\section{Response of a hot rotating disc to its operating conditions}

\subsection*{Model and conventions}

A wide horizontal disc turns about its vertical axis with angular velocity $\Omega$ in still hydrogen. The hydrogen carries a small mole fraction $x_\infty$ of silicon tetrachloride. The height $z$ is measured from the disc into the gas, $r$ is the distance from the axis, and a flux towards the disc counts as positive. The subscript $\infty$ marks the ambient gas and the subscript d marks gas at the disc temperature.

The premises are as follows. The flow is steady and laminar, and the disc is treated as infinite. The gas is ideal, and its density $\rho$ is set by the ambient pressure $p$ and the local temperature $T(z)$. The precursor and its products are so dilute that they alter neither the gas properties nor the flow, and the normal velocity at the disc is zero. Thermal diffusion, gas-phase reactions and viscous heating are left out. Every precursor molecule that reaches the disc reacts there and leaves one silicon atom in the film, so the mass fraction $Y$ of the precursor vanishes at $z=0$. The transport properties obey the assumed laws
\begin{equation}
\rho\mu=\text{const},\qquad \rho^2D=\text{const}\qquad\text{across the layer},
\end{equation}
where $\mu$ is the viscosity and $D$ the diffusion coefficient of the precursor. Since $\rho\propto p/T$, these laws mean $\mu\propto T$ and $D\propto T^2$ at fixed pressure. In addition, $\mu$ is taken as independent of pressure and $D$ as proportional to $1/p$.

The baseline has a disc at 1100\,$^\circ$C, ambient gas at 300\,K, a pressure of 10\,kPa and 10 revolutions per second. The film grows at a given rate of 50\,nm/s. The question is how this rate responds when one condition is changed and the others are held.

\subsection*{The density-weighted height}

Write the radial velocity as $rF(z)$, the azimuthal velocity as $rG(z)$ and the axial velocity as $w(z)$. Gravity acts along the axis on a density that depends on $z$ alone, so a pressure that depends on $z$ alone balances it. The still ambient gas then fixes the radial pressure gradient at zero. The balances of mass, radial momentum, azimuthal momentum and precursor are
\begin{align}
\frac{d(\rho w)}{dz}&=-2\rho F,\\
\rho(F^2-G^2)+\rho w\frac{dF}{dz}&=\frac{d}{dz}\!\left(\mu\frac{dF}{dz}\right),\\
2\rho FG+\rho w\frac{dG}{dz}&=\frac{d}{dz}\!\left(\mu\frac{dG}{dz}\right),\\
\rho w\frac{dY}{dz}&=\frac{d}{dz}\!\left(\rho D\frac{dY}{dz}\right).
\end{align}
With the kinematic viscosity $\nu=\mu/\rho$, define
\begin{equation}
\eta=\sqrt{\frac{\Omega}{\nu_\infty}}\int_0^z\frac{\rho(z')}{\rho_\infty}\,dz',
\end{equation}
and set
\begin{equation}
F=\Omega f(\eta),\qquad G=\Omega g(\eta),\qquad \rho w=\rho_\infty\sqrt{\nu_\infty\Omega}\,H(\eta).
\end{equation}
Each derivative $d/dz$ becomes $\sqrt{\Omega/\nu_\infty}\,(\rho/\rho_\infty)\,d/d\eta$. The viscous term in the radial balance therefore becomes
\begin{equation}
\frac{d}{dz}\!\left(\mu\frac{dF}{dz}\right)
=\rho\Omega^2\frac{d}{d\eta}\!\left(\frac{\rho\mu}{\rho_\infty\mu_\infty}\frac{df}{d\eta}\right)
=\rho\Omega^2f'',
\end{equation}
where a prime denotes $d/d\eta$ and the last step uses the constancy of $\rho\mu$. The inertial terms carry the same factor $\rho\Omega^2$, which cancels. In the precursor balance the common factor is $\rho\Omega$, and the constancy of $\rho^2D$ plays the corresponding part. The result is
\begin{align}
H'&=-2f, & f''&=f^2-g^2+Hf',\\
g''&=2fg+Hg', & Y''&=\mathrm{Sc}\,H\,Y',
\end{align}
with the Schmidt number $\mathrm{Sc}=\nu_\infty/D_\infty$. The boundary conditions are $f=H=Y=0$ and $g=1$ at $\eta=0$, and $f\to0$, $g\to0$, $Y\to Y_\infty$ for $\eta\to\infty$. Neither the equations nor the conditions contain the temperature profile. They are those of an isothermal disc in gas with ambient properties, and the same solution branch is taken for both.

Integrating the precursor equation twice gives the wall gradient
\begin{equation}
\frac{Y'(0)}{Y_\infty}=s(\mathrm{Sc})=
\left[\int_0^\infty\exp\!\left(\mathrm{Sc}\int_0^{\eta}H(t)\,dt\right)d\eta\right]^{-1}.
\end{equation}
The mass flux to the disc is
\begin{equation}
\left(\rho D\frac{dY}{dz}\right)_{z=0}
=\frac{\rho^2D}{\rho_\infty}\sqrt{\frac{\Omega}{\nu_\infty}}\,Y'(0)
=\rho_\infty D_\infty\sqrt{\frac{\Omega}{\nu_\infty}}\,Y'(0).
\end{equation}
Division by the mass of a precursor molecule turns this into the molecular flux. With $n_\infty$ the number density of the ambient gas,
\begin{equation}
J=x_\infty n_\infty D_\infty\sqrt{\frac{\Omega}{\nu_\infty}}\;s(\mathrm{Sc}).
\end{equation}
This is the cold-gas equivalence: the heated disc receives the flux calculated for an isothermal disc with ambient-gas properties. The growth rate is proportional to $J$, so each response below follows from a ratio of two values of $J$.

\subsection*{Change 1: a hotter disc}

The disc is raised from 1100 to 1200\,$^\circ$C.

\emph{Reasoning.} Heating speeds up diffusion near the disc, which suggests faster growth. It also thins the gas and stretches the layer. At a given $\eta$ the density scales as $1/T$, the diffusion coefficient as $T^2$ and the height per unit $\eta$ as $T$. The flux scales as density times diffusion coefficient divided by height, hence as $T^{-1+2-1}=T^0$. The growth rate should not change.

\emph{Calculation.} No quantity in $J$ refers to the disc temperature. The growth rate remains 50\,nm/s.

The stretching itself can be calculated. Assume further that the heat capacity $c_p$ per unit mass and the product of $\rho$ and the thermal conductivity $k$ are constant. The normalised temperature $\varphi=(T-T_\infty)/(T_{\mathrm d}-T_\infty)$ then obeys $\varphi''=\mathrm{Pr}\,H\varphi'$ with constant $\mathrm{Pr}=\mu c_p/k$, $\varphi(0)=1$ and $\varphi(\infty)=0$. Thus $\varphi(\eta)$ does not depend on the disc temperature. Inverting the definition of $\eta$ shows that the outer flow is displaced upwards by
\begin{equation}
\lambda=\sqrt{\frac{\nu_\infty}{\Omega}}\int_0^\infty\left(\frac{T}{T_\infty}-1\right)d\eta
=\sqrt{\frac{\nu_\infty}{\Omega}}\,\frac{T_{\mathrm d}-T_\infty}{T_\infty}\int_0^\infty\varphi\,d\eta .
\end{equation}
The hotter disc multiplies $\lambda$ by 1.09, while the flux stays the same.

A mixed calculation hides this cancellation. If $D$ and $\nu$ are taken at the disc temperature but $n_\infty$ is left at its ambient value, the factor $D/\sqrt{\nu}$ grows as $T$. The baseline flux then comes out too large by the factor $T_{\mathrm d}/T_\infty=$ 4.58. The same mixed formula predicts a spurious rise of 7.28\% for the hotter disc.

\subsection*{Change 2: faster rotation}

The rotation rate is raised from 10 to 20 revolutions per second.

\emph{Reasoning.} A faster disc flings gas outwards more strongly and draws fresh gas down. The layer becomes thinner and the precursor gradient steeper, so growth speeds up. The height that belongs to a given $\eta$ scales as $\Omega^{-1/2}$, which makes the response weaker than proportional.

\emph{Calculation.} Since $\mathrm{Sc}$ does not contain $\Omega$, $J\propto\Omega^{1/2}$. The growth rate becomes
\begin{equation}
50\ \text{nm/s}\times\sqrt{20/10}=70.7\ \text{nm/s},
\end{equation}
a rise of 41.4\%.

\subsection*{Change 3: lower pressure}

The pressure is reduced from 10 to 5\,kPa at fixed mole fraction.

\emph{Reasoning.} There are fewer precursor molecules per volume, but each diffuses faster. These two effects cancel in the product $n_\infty D_\infty$. What remains is the thickness of the layer: the kinematic viscosity rises as $1/p$, so the layer thickens as $p^{-1/2}$. Growth must slow down.

\emph{Calculation.} Both $\nu_\infty$ and $D_\infty$ scale as $1/p$, so $\mathrm{Sc}$ is unchanged and
\begin{equation}
J\propto p\cdot p^{-1}\cdot p^{1/2}=p^{1/2}.
\end{equation}
The growth rate becomes 35.4\,nm/s, a fall of 29.3\%. Because $J\propto(p\,\Omega)^{1/2}$, the original rate returns at the lower pressure when the disc makes 20 revolutions per second.

\subsection*{Change 4: preheated ambient gas}

The ambient gas is heated from 300 to 400\,K. The disc temperature and the pressure are held.

\emph{Reasoning.} The answer depends on which measure of precursor content is held. At fixed mole fraction the warmer gas is thinner, its diffusion faster and its layer thicker, with the same powers of temperature as in Change 1. The effects cancel. At fixed number density of precursor molecules, the mole fraction has to rise as the hydrogen thins, and growth rises with it.

\emph{Calculation.} The property laws give
\begin{equation}
n_\infty D_\infty\nu_\infty^{-1/2}\propto T_\infty^{-1}\,T_\infty^{2}\,T_\infty^{-1}=T_\infty^{0},
\end{equation}
and $\mathrm{Sc}$ is unchanged. At fixed $x_\infty$ the rate therefore stays at 50\,nm/s. At fixed $x_\infty n_\infty$ the mole fraction increases as $T_\infty$, and the rate becomes 66.7\,nm/s.

\subsection*{Change 5: a faster-diffusing chloride}

The precursor is replaced by a model chloride whose diffusion coefficient is larger by the factor 1.2 at every temperature. It also leaves one silicon atom per molecule, and its mole fraction is the same.

\emph{Reasoning.} Faster diffusion raises the flux for a given gradient. It also lets the depletion by the disc reach further into the gas, which lowers the gradient. The rise should therefore be smaller than the rise in $D$.

\emph{Calculation.} Take the limit of large $\mathrm{Sc}$, in which the precursor layer lies close to the disc. There $f\simeq a\eta$ with $a=f'(0)>0$, and $H'=-2f$ gives $H\simeq-a\eta^2$. The integral for $s$ becomes
\begin{equation}
\frac1s=\int_0^\infty e^{-\mathrm{Sc}\,a\eta^3/3}\,d\eta
=\Gamma\!\left(\tfrac43\right)\left(\frac{3}{a\,\mathrm{Sc}}\right)^{1/3}.
\end{equation}
Hence $s\propto D_\infty^{-1/3}$ and $J\propto D_\infty\,D_\infty^{-1/3}=D_\infty^{2/3}$. In this limit the growth rate becomes 56.5\,nm/s, a rise of 12.9\% for a rise of 20\% in the diffusion coefficient.

\subsection*{Summary of the responses}

\begin{center}
\begin{tabular}{lll}
Condition changed & Law for the rate & New rate (nm/s)\\
\hline
Disc temperature & $T_{\mathrm d}^{0}$ & 50\\
Rotation rate & $\Omega^{1/2}$ & 70.7\\
Pressure, fixed $x_\infty$ & $p^{1/2}$ & 35.4\\
Ambient temperature, fixed $x_\infty$ & $T_\infty^{0}$ & 50\\
Ambient temperature, fixed $x_\infty n_\infty$ & $T_\infty$ & 66.7\\
Diffusion coefficient, large $\mathrm{Sc}$ & $D_\infty^{2/3}$ & 56.5
\end{tabular}
\end{center}

The two zero responses have one origin. In terms of the invariants $C=\rho\mu$ and $K=\rho^2D$, the mass flux is $Y_\infty K\sqrt{\Omega/C}\;s(C/K)$. At fixed pressure, $C$ and $K$ have the same value at every temperature, so neither the disc temperature nor the ambient temperature can enter except through the precursor content of the supplied gas.

Equal relative increases in ambient temperature, diffusion coefficient, rotation rate and pressure are compared in the figure by the growth rate they produce. Each curve starts from the baseline of 50 nm/s and changes one condition, with the others held at 1100\,$^\circ$C for the disc, 300 K and 10 kPa for the ambient gas, and 10 revolutions per second. Ambient heating gives the steepest rise when $x_\infty n_\infty$ is fixed and none at all when $x_\infty$ is fixed; the other responses lie between these two.

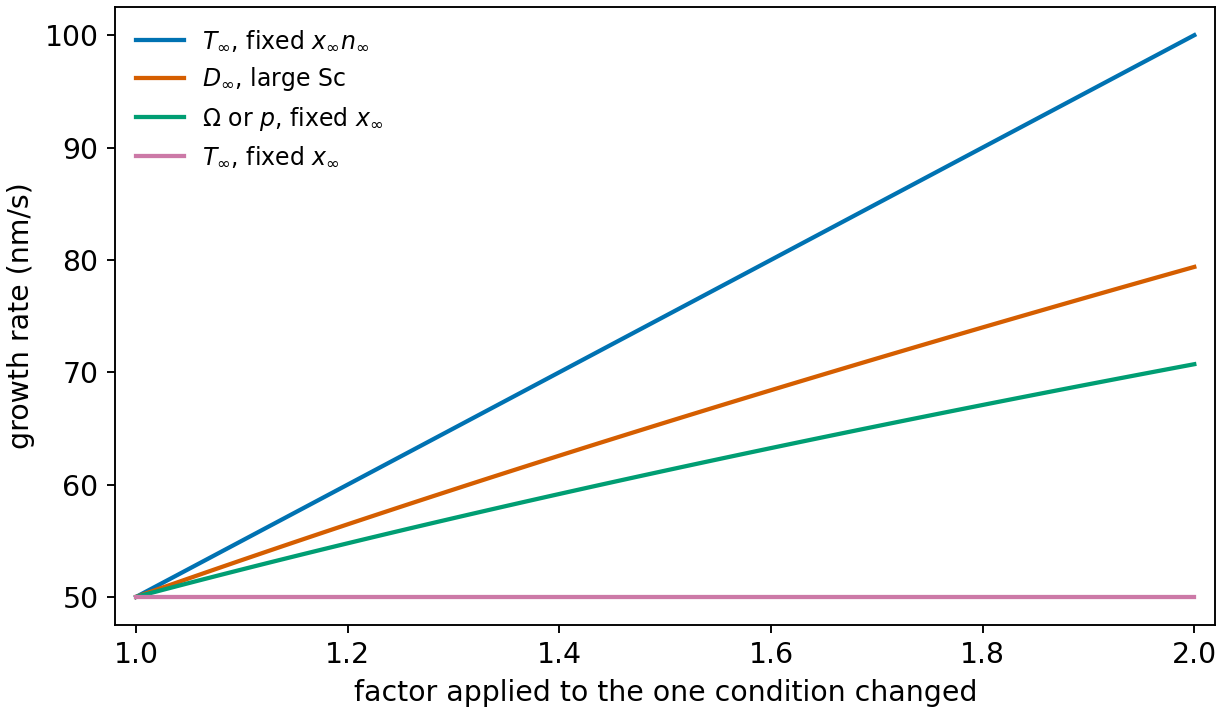

